# How much InAs can an InGaAs film hold under As₂ before indium droplets form?

**Question.** I want to deposit In$_x$Ga$_{1-x}$As under a supply of As₂ without indium droplets on the surface. I was given the rule

$$x\,\gamma_{\mathrm{InAs}}\le\left(\frac{p_{\mathrm{As_2}}}{p_0}\right)^{1/2},$$

where $p_0$ is the dissociation pressure of pure InAs over liquid indium. Where does the square root come from? Does it matter that a droplet can also take up gallium? And which pressure do I insert while the film is growing and consuming arsenic?

---

**Answer.** The rule is the condition that moving InAs out of the film, into liquid indium and As₂ gas, does not lower the Gibbs energy. The square root comes from the half molecule of As₂ released per indium atom. Gallium in the droplet makes the condition stricter by an amount calculated below. During growth, the pressure to insert belongs to the As₂ flux that leaves the surface, which is smaller than the flux that arrives.

I write A for In, B for Ga and C for As.

## Premises

1. The film A$_x$B$_{1-x}$C is a homogeneous, stress-free solid solution of AC and BC. Each cation binds one C atom.
2. C₂ is an ideal gas. The standard chemical potentials of the solids and liquids depend on temperature alone.
3. Droplets consist of A and B, which mix ideally in the liquid. Dissolved C and the surface energy of the droplets are left out.
4. The film is large compared with the first droplet, so its composition stays fixed while the droplet appears.
5. The pressure $p$ denotes the C₂ pressure that would be in equilibrium with the C atoms at the film surface. In a gas at rest and in equilibrium with the surface, this is the actual pressure.

"Avoiding droplets" means here that their formation cannot lower the Gibbs energy.

## Step 1: what the dissociation pressure fixes

Pure AC dissociates according to

$$\mathrm{AC(s)}\rightleftharpoons \mathrm{A(l)}+\tfrac12\,\mathrm{C_2(g)} .$$

Let $\mu_{AC}^*$ and $\mu_A^*$ be the chemical potentials of pure solid AC and pure liquid A. Let $\mu^\circ$ be that of C₂ at the standard pressure $p^\circ$. At the dissociation pressure $p_0$ the two sides balance:

$$\mu_{AC}^*=\mu_A^*+\tfrac12\mu^\circ+\tfrac12RT\ln\frac{p_0}{p^\circ}. \tag{1}$$

This relation replaces three standard potentials by one pressure.

## Step 2: the limit for pure A droplets

In the film, AC has the activity $a_{AC}=x\gamma_{AC}$ relative to pure solid AC, so

$$\mu_{AC}=\mu_{AC}^*+RT\ln(x\gamma_{AC}). \tag{2}$$

Now move a small amount of AC out of the film and turn it into pure liquid A and C₂ gas at pressure $p$. The change in Gibbs energy per mole is

$$\Delta G_A=\mu_A^*+\tfrac12\left(\mu^\circ+RT\ln\frac{p}{p^\circ}\right)-\mu_{AC}^*-RT\ln(x\gamma_{AC}).$$

Inserting (1) for $\mu_{AC}^*$ cancels $\mu_A^*$, $\mu^\circ$ and $p^\circ$:

$$\Delta G_A=RT\left[\tfrac12\ln\frac{p}{p_0}-\ln(x\gamma_{AC})\right]. \tag{3}$$

If $\Delta G_A<0$, the transfer lowers the Gibbs energy and the film is unstable against droplets of pure A. Avoiding them therefore requires $\Delta G_A\ge0$, which is

$$\boxed{\,x\gamma_{AC}\le\left(\frac{p}{p_0}\right)^{1/2}\,} \tag{4}$$

It is convenient to define

$$\lambda_A=x\gamma_{AC}\left(\frac{p_0}{p}\right)^{1/2}. \tag{5}$$

Then $\Delta G_A=-RT\ln\lambda_A$. The quantity $\lambda_A$ is the activity of A at the film surface relative to pure liquid A, and (4) reads $\lambda_A\le1$.

## Step 3: letting the droplet take up B

Let $p_{0B}$ be the dissociation pressure of pure BC over pure liquid B. The argument of steps 1 and 2 applies to B unchanged and gives

$$\lambda_B=(1-x)\gamma_{BC}\left(\frac{p_{0B}}{p}\right)^{1/2}. \tag{6}$$

Consider a droplet with mole fraction $y$ of B. Ideal mixing adds $RT\ln(1-y)$ to the chemical potential of liquid A and $RT\ln y$ to that of liquid B. Forming one mole of this liquid from the film changes the Gibbs energy by

$$\frac{\Delta G(y)}{RT}=(1-y)\ln\frac{1-y}{\lambda_A}+y\ln\frac{y}{\lambda_B}. \tag{7}$$

The droplet most favourable to form minimises this expression. Its derivative is

$$\frac{d}{dy}\frac{\Delta G}{RT}=\ln\frac{y}{1-y}-\ln\frac{\lambda_B}{\lambda_A},$$

and its second derivative, $1/y+1/(1-y)$, is positive. The minimum therefore lies at

$$y^*=\frac{\lambda_B}{\lambda_A+\lambda_B}. \tag{8}$$

At this composition both logarithms in (7) equal $-\ln(\lambda_A+\lambda_B)$. Their weights add to one, so

$$\Delta G(y^*)=-RT\ln(\lambda_A+\lambda_B). \tag{9}$$

No A–B liquid can begin to form with a gain in Gibbs energy if and only if

$$\lambda_A+\lambda_B\le1. \tag{10}$$

Since $\lambda_B>0$ for $x<1$, condition (10) implies (4), but (4) does not imply (10). The rule in the question is thus a necessary condition. At the threshold $\lambda_A+\lambda_B=1$, equation (8) gives $y^*=\lambda_B$. The first droplet is nearly pure A when $\lambda_B\ll1$, and in that case (4) and (10) nearly coincide.

Multiplying (10) by $\sqrt p$ gives the pressure needed for a chosen film composition:

$$\sqrt p\;\ge\;x\gamma_{AC}\sqrt{p_0}+(1-x)\gamma_{BC}\sqrt{p_{0B}}. \tag{11}$$

## Step 4: from activity to composition

The limit on $x$ itself requires the activity coefficients. I take a regular solution with interaction parameter $\Omega$ and write $w=\Omega/RT$. For $n_A$ moles of AC and $n_B$ moles of BC, the Gibbs energy of mixing is

$$\frac{G_{\rm mix}}{RT}=n_A\ln\frac{n_A}{n_A+n_B}+n_B\ln\frac{n_B}{n_A+n_B}+w\,\frac{n_An_B}{n_A+n_B}.$$

Its derivative with respect to $n_A$ at fixed $n_B$ is $\ln a_{AC}$. The derivatives of the two logarithmic terms add up to $\ln x$, and the last term gives $w\,n_B^2/(n_A+n_B)^2$. With the same calculation for BC,

$$\gamma_{AC}=e^{w(1-x)^2},\qquad \gamma_{BC}=e^{wx^2}. \tag{12}$$

For $w>0$ and $x<1$, $\gamma_{AC}$ exceeds one, so the film tolerates less AC than an ideal solution would.

Does (4) give a single limit? The slope of the activity is

$$\frac{d}{dx}\left[x e^{w(1-x)^2}\right]=\left[1-2wx(1-x)\right]e^{w(1-x)^2}.$$

Because $x(1-x)\le1/4$, the slope is positive throughout if $0<w<2$. The activity then rises from 0 at $x=0$ to 1 at $x=1$. For $p<p_0$ there is exactly one composition $x_A$ with $\lambda_A=1$, and (4) means $x\le x_A$. For $p\ge p_0$, condition (4) holds at every composition.

The sum in (10) has the slope

$$\frac{d(\lambda_A+\lambda_B)}{dx}=\left[1-2wx(1-x)\right]\left[\sqrt{\frac{p_0}{p}}\,e^{w(1-x)^2}-\sqrt{\frac{p_{0B}}{p}}\,e^{wx^2}\right].$$

The second bracket is positive if $\sqrt{p_0/p_{0B}}>e^w$, since its first exponential is at least 1 and its second at most $e^w$. The sum then rises from $\sqrt{p_{0B}/p}$ at $x=0$ to $\sqrt{p_0/p}$ at $x=1$. For $p_{0B}<p<p_0$ it reaches one at exactly one composition $x_{\max}$. There $\lambda_A=1-\lambda_B<1$, so $x_{\max}<x_A$.

The condition $0<w<2$ also makes the film's mixing energy convex in $n_A$ and $n_B$. The ideal liquid has a convex mixing energy too. If no first droplet lowers the Gibbs energy, no finite amount of A–B liquid does so either.

## Step 5: the effective pressure during growth

Let C₂ molecules arrive at the surface with flux $J$, counted per area and time. Let the film incorporate $g$ cations per area and time. I add these premises:

- growth is steady and free of droplets;
- all arriving C₂ molecules join the surface;
- C leaves the surface as C₂ alone, and no cations evaporate;
- the surface is in local equilibrium with the film being formed.

Each cation binds one C atom, or half a C₂ molecule. Conservation of C gives the flux that leaves:

$$J_{\rm out}=J-\frac g2. \tag{13}$$

To translate this flux into a pressure, consider the same surface in equilibrium with C₂ gas of pressure $p$ and temperature $T$. With molecular mass $m$ and number density $p/k_BT$, the arriving flux is

$$\frac{p}{k_BT}\int_0^\infty v\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/2k_BT}\,dv=\frac{p}{\sqrt{2\pi mk_BT}}.$$

In equilibrium the emitted flux equals the arriving one. Emission is set by the state of the surface, so a growing surface that emits $J_{\rm out}$ has the effective pressure

$$p_{\rm eff}=\sqrt{2\pi mk_BT}\left(J-\frac g2\right),\qquad J>\frac g2. \tag{14}$$

This is the $p$ to insert in (4), (10) and (11). Combining (11) and (14) gives the supply needed for droplet-free growth:

$$J\ge\frac g2+\frac{\left[x\gamma_{AC}\sqrt{p_0}+(1-x)\gamma_{BC}\sqrt{p_{0B}}\right]^2}{\sqrt{2\pi mk_BT}}. \tag{15}$$

The first term replaces the arsenic built into the film. The second keeps the metal activities below the droplet threshold.

## Step 6: numbers for a model InGaAs film

Take a model film at 800 K with these conditions:

- As₂ supply $J=$ 10¹⁵ cm⁻² s⁻¹;
- cation incorporation $g=$ 6 × 10¹⁴ cm⁻² s⁻¹;
- As₂ mass $m=$ 149.84 amu;
- intended InAs fraction $x=$ 0.5.

The thermodynamic parameters are assumed:

- assumed dissociation pressure of the InAs component, $p_0=$ 2 × 10⁻³ Pa;
- assumed dissociation pressure of the GaAs component, $p_{0B}=$ 10⁻⁸ Pa;
- assumed interaction parameter, $\Omega=$ 10 kJ/mol.

The results below therefore belong to this model. They give $w=$ 1.50, which lies below 2, and the condition $\sqrt{p_0/p_{0B}}>e^w$ also holds. Each limit is thus a single composition.

Compare growth with a pause in which the cation supply is off, so that $g=0$, while the As₂ supply stays on:

| Quantity | Growing | Paused |
|---|---:|---:|
| Effective As₂ pressure (Pa) | 9.20 × 10⁻⁴ | 0.00131 |
| Largest InAs activity, $(p/p_0)^{1/2}$ | 0.678 | 0.811 |
| Limit $x_A$ from (4) | 0.382 | 0.721 |
| Limit $x_{\max}$ from (10) | 0.378 | 0.718 |
| Indium activity $\lambda_A$ at the intended $x$ | 1.07 | 0.898 |

The intended film lies below the limit during the pause and above it during growth. The same As₂ supply that protects the finished film from droplets does not protect it while it grows. Under growth conditions, the most favourable droplet lowers the Gibbs energy by 0.487 kJ per mole of liquid.

The activity coefficient matters here. Setting $\gamma_{AC}=1$ in (4) would give a growth limit of $x=$ 0.678, and the intended film would wrongly appear safe.

Gallium has a small effect on the limit: during growth it lowers it from 0.382 to 0.378. The first droplet at that threshold contains 0.254 mole percent gallium, so it is nearly pure indium.

For the intended composition, (11) requires an effective pressure of at least 0.00107 Pa. By (15), the As₂ supply during growth must therefore be at least

$J_{\min}=$ **1.11 × 10¹⁵ cm⁻² s⁻¹**.

Of this, 3.00 × 10¹⁴ cm⁻² s⁻¹ is built into the film, and the rest leaves the surface again as As₂.

The curve for growth lies above the one for the pause by the same amount, $g/2$, at every composition. Both show the minimum As₂ supply from (15) against the InAs fraction at 800 K, with $g=$ 6 × 10¹⁴ cm⁻² s⁻¹ during growth, $g=0$ during the pause, and the assumed $p_0$, $p_{0B}$ and $\Omega$ held fixed. At the intended $x$, the model supply $J$ lies between the two curves, so it suffices during the pause but not during growth.

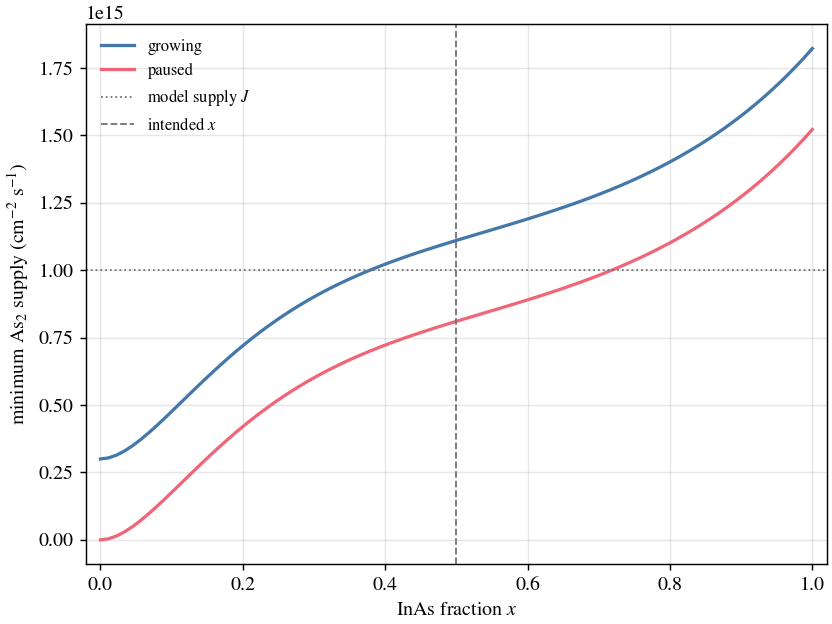

